Threshold of an Al₂O₃/AlN/GaN gate stack: the sign of the first band offset

Premises and conventions

I take a metal gate on Al₂O₃ (thickness t_d, permittivity ε_d), an AlN barrier (t_b, ε_b) and metal-polar GaN. The coordinate z runs from the gate into the GaN, and a field F is positive along z. The layers are undoped and carry no volume charge. The gate voltage V_G is referred to the channel, whose Fermi level is my energy zero. q is the positive elementary charge.

I define threshold by three conditions: no electrons in the channel, no field in the GaN, and the GaN conduction edge at the Fermi level where it meets the AlN.

φ_B is the height of the Al₂O₃ conduction edge above the metal Fermi level. With E_d, E_b and E_G as the conduction edges of Al₂O₃, AlN and GaN on a common scale without fields, the offsets are

Δ₁ = E_d − E_b,  Δ₂ = E_b − E_G.

P_b and P_G are the polarisation components of AlN and GaN along z. The AlN/GaN interface then carries σ = P_b − P_G, and the Al₂O₃/AlN interface carries Q_int = Q_f − P_b, where Q_f is the non-polarisation charge there.

Inputs

- Thicknesses: t_d = 10 nm, t_b = 4 nm.
- AlN: static dielectric constant along c of 9.21 (compiled value, Feneberg 2013).
- Al₂O₃ film: assumed dielectric constant 9.
- Assumed energies: φ_B = 3.0 eV, Δ₁ = 0.4 eV, Δ₂ = 1.8 eV.
- Assumed sheet charges: P_b/q = 8 × 10¹³ cm⁻², P_G/q = 2 × 10¹³ cm⁻², Q_f/q = 3 × 10¹³ cm⁻².

The voltages below are therefore those of a model stack.

WRONG ATTEMPT (the result is false)

Gauss's law, taken upward from the field-free GaN, gives

F_b = −σ/ε_b,  F_d = −(σ + Q_int)/ε_d.

The conduction edge has slope dE_C/dz = qF. I start at the metal Fermi level, −qV_G, and walk down to the GaN:

−qV_th + φ_B + qF_d t_d + Δ₁ + qF_b t_b − Δ₂ = 0   ← wrong

My reasoning was that the offset Δ₁ is one more barrier for the electron, so it adds to φ_B. This leads to

V_wrong = (φ_B + Δ₁ − Δ₂)/q − σt_b/ε_b − (σ + Q_int)t_d/ε_d,

which comes to −5.13 V.

The symptom

I raise the AlN conduction edge by δ and hold φ_B, E_d, E_G and every charge fixed. Then Δ₁ becomes Δ₁ − δ and Δ₂ becomes Δ₂ + δ. The fields stay as they were, and so does the total step from Al₂O₃ to GaN, E_d − E_G = Δ₁ + Δ₂. The threshold must stay put.

My formula moves by −2δ/q instead. For an assumed trial shift of 0.1 eV that is −0.200 V, from an intermediate level that should have cancelled.

The faulty line

The fault is the term +Δ₁ in the energy walk. Going from Al₂O₃ into AlN, the conduction edge changes by E_b − E_d = −Δ₁. φ_B already lifts the walk to the Al₂O₃ edge, so a positive Δ₁ is a step down from there.

The mended derivation

The fields stand. The walk becomes

−qV_th + φ_B − q(σ + Q_int)t_d/ε_d − Δ₁ − qσt_b/ε_b − Δ₂ = 0,

and so

V_th = (φ_B − Δ₁ − Δ₂)/q − σt_b/ε_b − (σ + Q_int)t_d/ε_d.

The two offsets now enter through their sum, E_d − E_G, and the AlN level cancels as required.

For the thickness dependence I insert the interface charges:

σ + Q_int = (P_b − P_G) + (Q_f − P_b) = Q_f − P_G.

At fixed charges and fixed t_b this gives

dV_th/dt_d = −(Q_f − P_G)/ε_d.

The barrier polarisation drops out of this slope, but it stays in the term σt_b/ε_b.

Numbers for the stack

- Offset term (φ_B − Δ₁ − Δ₂)/q: 0.800 V
- AlN term −σt_b/ε_b: −4.72 V
- Al₂O₃ term −(σ + Q_int)t_d/ε_d: −2.01 V
- Threshold V_th: −5.93 V
- Slope dV_th/dt_d: −0.201 V/nm

Size of the error

Subtracting the two results gives

V_wrong − V_th = 2Δ₁/q = 0.800 V,

or 13.5 % of |V_th|. The error contains neither thickness, so the wrong formula has the correct slope in t_d and a shifted intercept.

If I used the wrong formula to extract Q_f from the correct V_th at this one thickness, with all other inputs known, the shift would pass into the charge:

ΔQ_f/q = 2Δ₁ε_d/(q²t_d) = 3.98 × 10¹² cm⁻².

I would report that much positive interface charge in excess of the model's Q_f/q.

t_d, the Al₂O₃ thickness, is varied in the plot of the threshold voltage, with t_b = 4 nm and all other inputs held at their listed values, except that one line uses the extracted charge Q_f/q = 3.40 × 10¹³ cm⁻². With the model's Q_f, the wrong formula runs parallel to the correct line, 0.800 V above it. With the extracted Q_f, it meets the correct line at t_d = 10 nm but falls more steeply, so the two disagree at every other thickness.

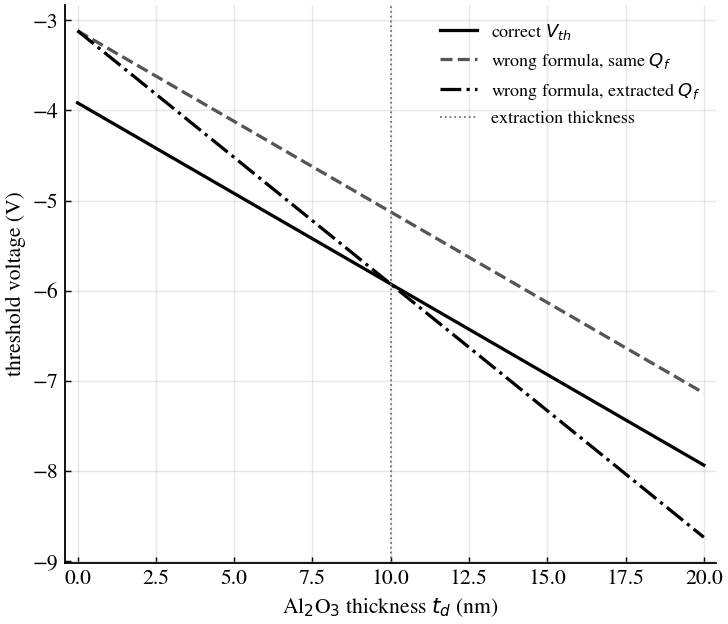

